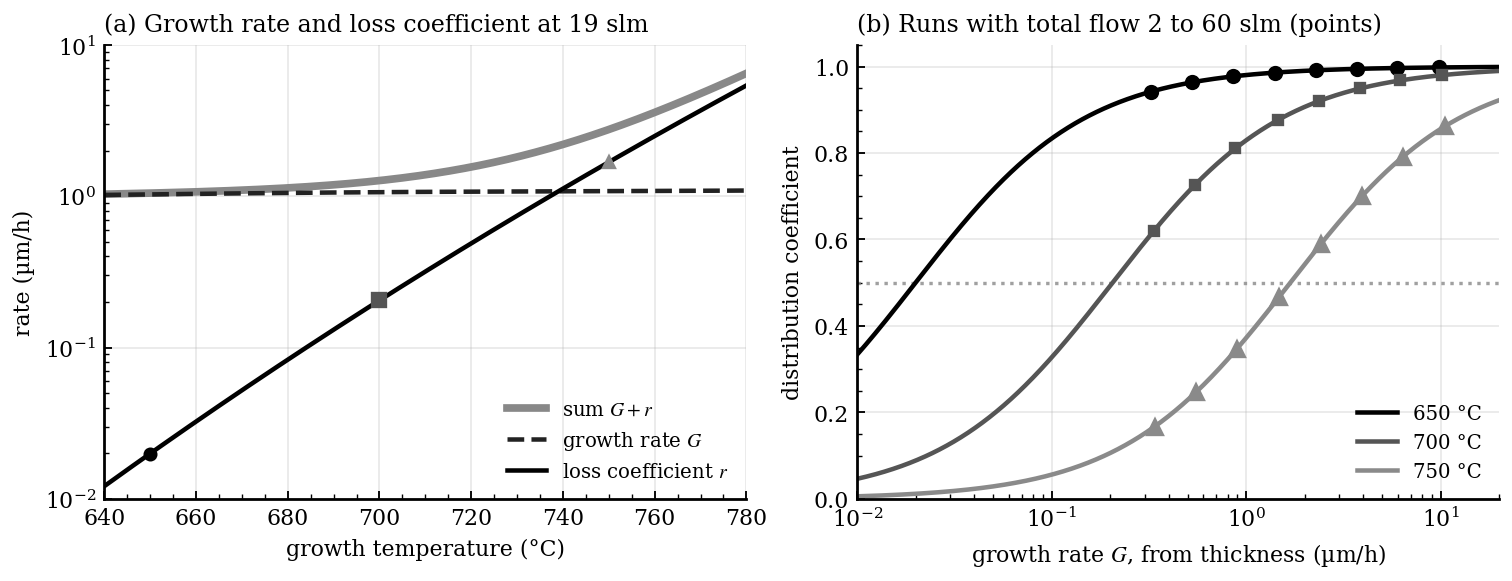

Start on the right, with the triangles. Each one is a separate growth run at 750 °C, and each needs two instruments. A thickness gauge gives the horizontal position, the growth rate $G$. A composition measurement gives the height.

These are model runs of vapour-phase epitaxy, with inputs close to those used for AlGaAs. About one in twenty of the arriving metal atoms is gallium; the rest are aluminium. The distribution coefficient is the gallium-to-aluminium ratio in the crystal divided by the same ratio in the gas. In this model all the arriving aluminium stays and some gallium evaporates, so the height is simply the fraction of gallium that is kept.

Now follow the triangle curve to the dotted line at one half. Drop straight down and read the growth rate. Hold on to that number, walk over to the left panel, and find the triangle there. Read its height.

It's the same number, but the left axis calls it a loss coefficient, $r$. Why should they agree? Let $x$ be the gallium share of the metal atoms in the crystal. Gallium is buried at a rate $xG$, and the model lets it evaporate at a rate $xr$. The share cancels, and the fraction kept is

$$\frac{G}{G+r}.$$

One half means that burial and evaporation are equally fast. So a thickness and a composition, taken together, have given us an evaporation rate, and nobody had to catch the escaping atoms.

Could the thickness gauge have done it alone? Look at the dashed line on the left. Across the whole panel $r$ climbs by a factor of more than 400, and the dashed line barely moves. Gallium is such a small part of the supply that losing all of it would thin the film by only about five per cent. The composition carries the news; the thickness supplies the clock.

Back to the right panel. The three curves have one shape, slid sideways. From 650 to 700 °C the slide is about one decade, so $r$ grows about tenfold. With the temperatures in kelvin, 923 and 973, that gives an activation energy

$$E \approx \frac{k_\mathrm{B}\ln 10}{1/923-1/973} \approx 3.6\ \text{eV}.$$

That is the energy scale of the evaporation step, taken from a horizontal distance between composition curves.

In a laboratory you'd have only the points, and the black ones never come near one half. You can still solve for $r$:

$$r = G\left(\frac{1}{\text{fraction kept}}-1\right).$$

Which black point would you trust most with that formula? Take the one furthest from the ceiling: the slowest run, where gallium had the longest time to leave before it was buried.

The run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
